# Separating dislocation and boundary resistance at low temperature

Thermal resistivity $W=1/\kappa$ is the reciprocal of thermal conductivity. For two scattering mechanisms, Matthiessen's rule in the form $W=W_1+W_2$ is in general a lower bound. This tutorial proves the bound and, with a relaxation-time model, infers boundary and dislocation scattering from the conductivities of two semiconductor bars.

## Why resistivities add to a lower bound

Take a finite set of phonon modes. Mode $k$ has heat capacity $c_k$ per volume and velocity component $v_k$ along the temperature gradient. Let $X_k=\sqrt{c_k}\,v_k$, with at least one $X_k\neq0$. In suitably scaled variables, the linearised Boltzmann equation and the conductivity are

$$P\varphi=X,\qquad \kappa=X^{T}P^{-1}X .$$

The collision matrix $P$ is taken to be real, symmetric and positive definite. The Cauchy–Schwarz inequality for $P^{1/2}\varphi$ and $P^{-1/2}X$ gives, for every $\varphi$ with $\varphi^TX\neq0$,

$$W\le\frac{\varphi^{T}P\varphi}{(\varphi^{T}X)^2},$$

with equality when $\varphi\propto P^{-1}X$. Thus $W$ is the minimum of the right-hand side.

Now let $P=P_1+P_2$, with both parts positive definite, and insert the minimiser $\varphi_*$ for the sum:

$$W=\frac{\varphi_*^{T}P_1\varphi_*}{(\varphi_*^{T}X)^2}+\frac{\varphi_*^{T}P_2\varphi_*}{(\varphi_*^{T}X)^2}\ \ge\ W_1+W_2 .$$

Each term is at least its own minimum. Equality holds if and only if $P_1^{-1}X$ and $P_2^{-1}X$ are parallel.

With relaxation times, $P_i$ is diagonal with entries $1/\tau_{i,k}$, so the rates add mode by mode. Equality then requires $\tau_1/\tau_2$ to be the same for all modes with $X_k\neq0$. Two modes with weights $p,q$ (the values of $X_k^2$), rates $a_1,a_2$ from one mechanism and $b_1,b_2$ from the other show the excess explicitly:

$$W-W_1-W_2=\frac{pq\,(a_1b_2-a_2b_1)^2}{D_aD_b(D_a+D_b)},\qquad D_a=pa_2+qa_1,\quad D_b=pb_2+qb_1 .$$

## The model and the data

Two bars of a model semiconductor have the same shape and surface finish. The second also contains dislocations. The model has these premises:

- Three isotropic acoustic branches share an assumed sound speed $v$ = 6000 m/s. Their linear dispersion is extended to infinite frequency.
- Boundaries scatter at the rate $v/L$, the same in both bars.
- Dislocations scatter at the rate $A\omega$, where $A$ is dimensionless and independent of direction.
- No other scattering is included.

The following data are made for this exercise and rounded as readings would be. Both bars are at 5 K.

| Bar | Conductivity, W/(m K) |
|---|---:|
| Reference, $\kappa_r$ | 70.8 |
| Dislocated, $\kappa_d$ | 30.2 |

Each reading has an independent relative standard uncertainty $u$ = 2 %, including rounding. The task is to find $L$ and $A$.

## From conductivity to model parameters

Let $x=\hbar\omega/(k_BT)$. The heat capacity per interval of $x$ is proportional to

$$w(x)=\frac{x^4e^x}{(e^x-1)^2},\qquad \int_0^\infty w\,dx=\frac{4\pi^4}{15}.$$

Angle brackets denote averages with this weight. The total heat capacity per volume and the conductivity are

$$C=\frac{2\pi^2}{5}k_B\left(\frac{k_BT}{\hbar v}\right)^3,\qquad
\kappa=\frac{Cv^2}{3}\langle\tau\rangle .$$

**Step 1: find the boundary length.** In the reference bar $\tau=L/v$, so

$$L=\frac{3\kappa_r}{Cv}.$$

This gives $L$ = 0.500 mm.

**Step 2: find the ratio of rates.** In the dislocated bar,

$$\tau=\frac{L/v}{1+sx},\qquad s=\frac{Ak_BTL}{\hbar v}.$$

The parameter $s$ is the dislocation rate divided by the boundary rate at $x=1$. It follows from

$$r=\frac{\kappa_d}{\kappa_r}=g(s),\qquad g(s)=\left\langle\frac1{1+sx}\right\rangle .$$

Since $g$ decreases strictly from 1 to 0, there is one solution for $0<r<1$. Here $r$ = 0.427.

Dislocations alone would give the resistivity

$$W_D=\frac{s}{m\kappa_r},\qquad m=\left\langle\frac1x\right\rangle=\frac{45\,\zeta(3)}{2\pi^4}.$$

The inequality $1/r\ge1+s/m$ therefore supplies an upper bound, $s_0=m(1/r-1)$ = 0.373. Use it to start Newton's iteration:

$$s_{j+1}=s_j+\frac{g(s_j)-r}{\langle x/(1+s_jx)^2\rangle}.$$

The solution is $s$ = 0.322.

**Step 3: find the dislocation parameter.** Rearranging the definition of $s$ gives

$$A=\frac{s\hbar v}{k_BTL}=\frac{s\hbar Cv^2}{3k_BT\kappa_r}.$$

The result is $A$ = 5.89 × 10⁻⁶.

## What simple subtraction gets wrong

Subtracting the reference resistivity from that of the dislocated bar assigns the entire difference to dislocations:

| Quantity | Value, K m/W |
|---|---:|
| Reference bar, $W_B=1/\kappa_r$ | 0.0141 |
| Dislocated bar, $W=1/\kappa_d$ | 0.0331 |
| Difference, $W-W_B$ | 0.0190 |
| Dislocations alone, $W_D$ | 0.0164 |
| Excess, $W-W_B-W_D$ | 0.00263 |

The excess is positive because the ratio of the two rates, $sx$, varies with frequency. Subtraction overestimates $W_D$ by the factor

$$\rho=\frac{W-W_B}{W_D}=\frac{m(1/r-1)}{s},$$

which equals 1.16. If $A$ is taken as proportional to dislocation density, a density obtained by subtraction is too high by the same factor.

Weak dislocation scattering does not remove this relative error. As $s\to0$, $1/g-1$ approaches $s\langle x\rangle$, and hence

$$\rho\to\langle x\rangle\left\langle\frac1x\right\rangle,$$

which equals 1.33.

The overestimate is largest for weak dislocation scattering, where the curve levels off near 1.33, and it falls towards 1 as dislocations come to dominate. Plotted is $\rho=m(1/g(s)-1)/s$ against $s$, the only parameter on which it depends. The vertical line marks the dislocated bar, at $s$ = 0.322, where the curve is already well below its plateau.

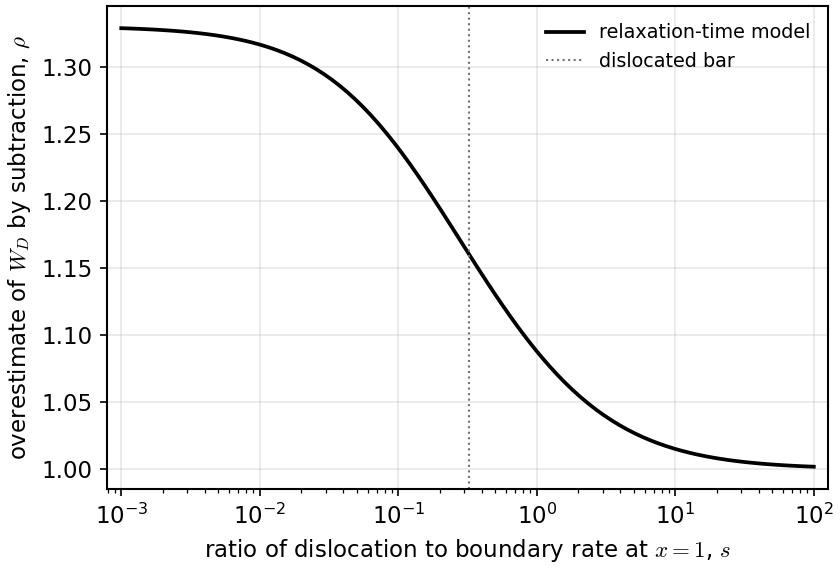

## How errors in the data carry through

Write $\delta_r$ and $\delta_d$ for small relative errors in $\kappa_r$ and $\kappa_d$. Define the sensitivity

$$n=-\frac{d\ln g}{d\ln s}=\frac{\langle sx/(1+sx)^2\rangle}{\langle1/(1+sx)\rangle}.$$

Here $n$ = 0.539. Differentiating $r=g(s)$ gives, to first order,

$$\frac{\delta s}{s}=-\frac{\delta_d-\delta_r}{n}.$$

At fixed $T$ and $v$, $L\propto\kappa_r$ and $A\propto s/\kappa_r$. Therefore

$$\frac{\delta L}{L}=\delta_r,\qquad
\frac{\delta A}{A}=-\frac{\delta_d}{n}+\left(\frac1n-1\right)\delta_r .$$

For independent errors with the same standard uncertainty $u$,

$$\frac{\sigma_A}{A}=u\sqrt{\frac1{n^2}+\left(\frac1n-1\right)^2}.$$

This is 4.1 %, compared with 2 % for $L$. Since $W_D\propto s/\kappa_r$ as well, its relative uncertainty equals that of $A$. The subtraction bias, 16 % of $W_D$, is more than three times this uncertainty.

The factor $\rho$ depends on the data through $r$ alone:

$$\frac{\delta\rho}{\rho}=\left(\frac1n-\frac1{1-r}\right)(\delta_d-\delta_r).$$

Its relative standard uncertainty is 0.32 %, smaller than that of $A$, because the two terms in the bracket partly cancel.

A relative error $\delta$ common to both readings behaves differently. It leaves $s$ and $\rho$ unchanged, while $L$ shifts by $+\delta$ and $A$ by $-\delta$.

The assumed sound speed also enters the parameters unequally. At fixed data, $L\propto v^2$ and $A\propto1/v$, whereas $s$, $W_D$ and $\rho$ do not depend on $v$. Within this model, the split of the resistivity therefore needs no value for the sound speed.